## Branching effort of a predecoded row decoder

### Premises and conventions

A full row decoder has $n$ address bits and $2^n$ word lines, one for each address. Each bit is supplied on two lines, true and complement, and each line has its own driver. A path starts at the input of one such driver and ends at a word line that requires this line to be high.

The bits are divided into $q$ disjoint groups of sizes $m_1,\dots,m_q$, with

$$m_1+m_2+\dots+m_q=n .$$

For group $j$, the predecoder contains one AND gate with $m_j$ inputs for each of the $2^{m_j}$ bit patterns of the group. Each word line has one final AND gate with $q$ inputs, one from each group. An AND gate is a NAND gate followed by an inverter. No gate is duplicated, and all gate inputs attached to the same line have equal capacitance.

At a node on a path, the branching effort is

$$b=\frac{\text{total gate-input capacitance on the node}}{\text{gate-input capacitance on the path}} .$$

Wire capacitance is excluded from $b$ and enters through a separate factor below. With equal input capacitances, $b$ is the number of gate inputs attached to the node.

### Counting the branches

**Address line.** Take a line belonging to a bit in group $j$. It feeds the predecode gates whose pattern has the required value of that bit. The other $m_j-1$ bits of the group are free, so

$$b_{\text{addr}}=2^{m_j-1}.$$

**Predecode line.** The output of one predecode gate fixes all $m_j$ bits of its group. It feeds the final gates of all addresses with this pattern. The other $n-m_j$ bits are free, so

$$b_{\text{pre}}=2^{n-m_j}.$$

**Internal nodes.** Each NAND gate drives its own inverter alone, so these nodes have $b=1$.

The path branching effort is the product

$$B=2^{m_j-1}\,2^{n-m_j}=2^{n-1}.$$

The group size cancels. The result therefore holds for every group of every partition, including partitions with unequal groups.

### Several levels of predecoding

The same cancellation occurs when groups are merged in steps. Let the signals along a path decode successively larger sets of bits, with sizes

$$1=s_0\le s_1\le\dots\le s_r=n .$$

At each level the sets are disjoint, each set is merged into one set of the next level, and every bit pattern of a merged set has one gate. A signal that fixes $s_{i-1}$ bits feeds the gates of the next set that agree with it on those bits. There are $2^{s_i-s_{i-1}}$ of them. Hence

$$B=\prod_{i=1}^{r}2^{s_i-s_{i-1}}=2^{s_r-s_0}=2^{n-1}.$$

This number also has a direct meaning. Half of the $2^n$ addresses require a given address line to be high, and each of their word lines is reached from that line by one path. The product of the fan-outs counts these word lines.

The starting point matters. If a single address pin feeds both line drivers, and their input capacitances are equal, the fork at the pin contributes another factor of 2. The branching effort from the pin is then $2^n$, which is again independent of the grouping.

### Where the grouping enters the delay

Let stage $i$ of an $N$-stage path have input capacitance $C_i$, logical effort $g_i$ and load $C_{\text{out},i}$. Its stage effort is

$$f_i=g_i\frac{C_{\text{out},i}}{C_i}.$$

For $i<N$, the load consists of gate inputs and a wire capacitance $C_{\text{w},i}$:

$$C_{\text{out},i}=b_iC_{i+1}+C_{\text{w},i}=b_i(1+w_i)C_{i+1},\qquad w_i=\frac{C_{\text{w},i}}{b_iC_{i+1}} .$$

The last stage drives the word-line load $C_L$, which includes the word-line wire. In the product of the stage efforts, the intermediate capacitances cancel:

$$\prod_{i=1}^{N}f_i=G\,B\,W\,H,$$

$$G=\prod_{i=1}^{N}g_i,\qquad W=\prod_{i=1}^{N-1}(1+w_i),\qquad H=\frac{C_L}{C_1}.$$

For fixed $C_1$ and $C_L$, the factors $B$ and $H$ do not depend on the grouping. The product can change through $G$ and $W$ alone.

**Logical effort and parasitics.** Describe each conducting transistor by a resistance inversely proportional to its width, and let a pMOS transistor have twice the resistance of an nMOS transistor of equal width. An nMOS transistor of unit width has resistance $R_0$, gate capacitance $C_0$ and drain capacitance $C_d$; both capacitances are proportional to width and equal for the two transistor types. The reference inverter has widths 1 (nMOS) and 2 (pMOS), hence input capacitance $3C_0$.

A $k$-input NAND gate of scale $s$ has $k$ series nMOS transistors of width $sk$ and $k$ parallel pMOS transistors of width $2s$. The series resistance is

$$k\,\frac{R_0}{sk}=\frac{R_0}{s},$$

which equals the resistance of one conducting pMOS transistor. The input capacitance is $s(k+2)C_0$. Let the stage delay be $\kappa$ times resistance times output capacitance, with a common constant $\kappa$, and set $\tau=3\kappa R_0C_0$. The part of the delay due to the load is then

$$\frac{\kappa R_0C_{\text{out}}}{s\tau}=\frac{C_{\text{out}}}{3sC_0}=\frac{k+2}{3}\,\frac{C_{\text{out}}}{C_{\text{in}}},
\qquad g_{\text{NAND}k}=\frac{k+2}{3}.$$

The drains on the output node have total width $k(2s)+sk=3sk$. With internal stack nodes left out of the model, the parasitic delay in units of $\tau$ is

$$p_{\text{NAND}k}=k\,p_{\text{inv}},\qquad p_{\text{inv}}=\frac{C_d}{C_0}.$$

Setting $k=1$ gives the inverter, with $g=1$ and $p=p_{\text{inv}}$. The path delay is

$$D=\tau\sum_{i=1}^{N}(f_i+p_i).$$

**Wire load.** Let every predecode line run past all $2^n$ rows, with wire capacitance $c_{\text{row}}$ per row. With final-gate input capacitance $C_x$,

$$w_{\text{pre}}=\frac{2^n c_{\text{row}}}{2^{n-m_j}C_x}=\frac{2^{m_j}c_{\text{row}}}{C_x}.$$

The wire factor thus depends on the group size although $B$ does not.

The grouping therefore acts on the delay through logical effort, parasitics and wire load, and through the way in which the fixed $B$ is split between the stages. A grouping that is built with a different number of stages also changes $N$.

### Illustration: a 10-bit ROM decoder with groups of 4, 3 and 3 bits

The predecoders use NAND4 and NAND3 gates, and the final gates are NAND3 gates because there are three groups. Every path has five stages: address driver, predecode NAND, predecode inverter, final NAND3 and word-line inverter.

The following model parameters are assumed. Capacitances are in units of the reference-inverter input capacitance $3C_0$.

| Assumed quantity | Value |
|---|---|
| Address-driver input, $C_1$ | 8 |
| Predecode NAND input, $C_2$ | 4 |
| Predecode inverter input, $C_3$ | 20 |
| Final NAND3 input, $C_4=C_x$ | 2 |
| Word-line inverter input, $C_5$ | 8 |
| Word-line load, $C_L$ | 60 |
| Wire of one address line | 10 |
| Predecode wire per row, $c_{\text{row}}$ | 0.05 |
| $p_{\text{inv}}$ | 1 |
| $\tau$ | 5 ps |

The stage efforts follow from the loads. For a group of size $m$, the first three are

$$f_1=\frac{2^{m-1}C_2+C_{\text{w},1}}{C_1},\qquad
f_2=\frac{m+2}{3}\frac{C_3}{C_2},\qquad
f_3=\frac{2^{10-m}C_4+2^{10}c_{\text{row}}}{C_3}.$$

The last two are shared by all paths:

$$f_4=\frac{5}{3}\frac{C_5}{C_4},\qquad f_5=\frac{C_L}{C_5}.$$

| Quantity | Path through 4-bit group | Path through 3-bit group |
|---|---|---|
| Address-line branching | 8 | 4 |
| Predecode-line branching | 64 | 128 |
| Path branching effort $B$ | 512 | 512 |
| Logical effort $G$ | 3.33 | 2.78 |
| Wire factor $W$ | 1.84 | 1.95 |
| Electrical effort $H$ | 7.50 | 7.50 |
| Product of stage efforts | 23520 | 20800 |
| Sum of stage efforts | 38.4 | 41.1 |
| Sum of parasitic delays $/\tau$ | 10 | 9 |
| Path delay $D$ | 242 ps | 251 ps |

Both kinds of path have $B=2^9=$ 512. In this model, the path through the 4-bit group has the larger product of stage efforts but the smaller delay. The delay contains the sum of the stage efforts, which depends on how the common branching effort is split between the address line and the predecode line.

The path delay $D$ is plotted for both kinds of path against the input capacitance $C_4$ of the final NAND3 gate, with all other assumed quantities held at their values in the table. The curves cross at $C_4=$ 1.46 in units of $3C_0$; below this value the path through the 4-bit group is the slower one, and above it the path through the 3-bit group. Towards large $C_4$ the delay through the 3-bit group rises more steeply, because its predecode line feeds twice as many final gates.

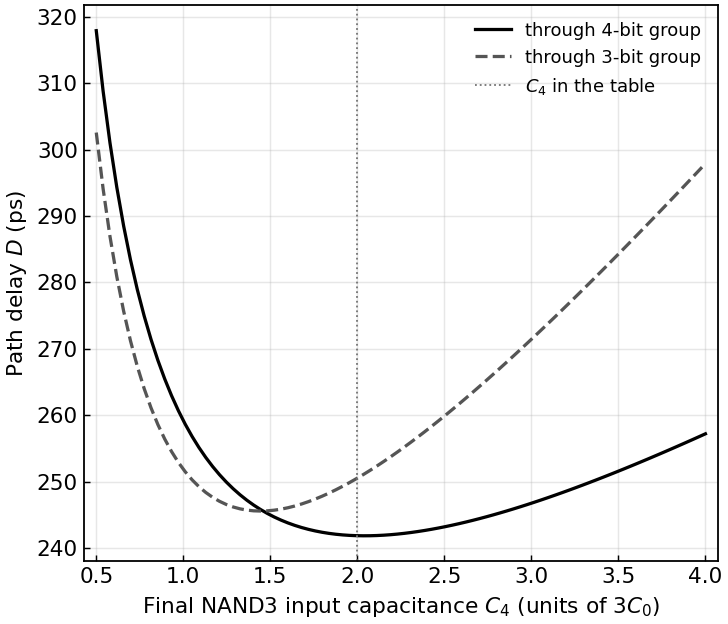

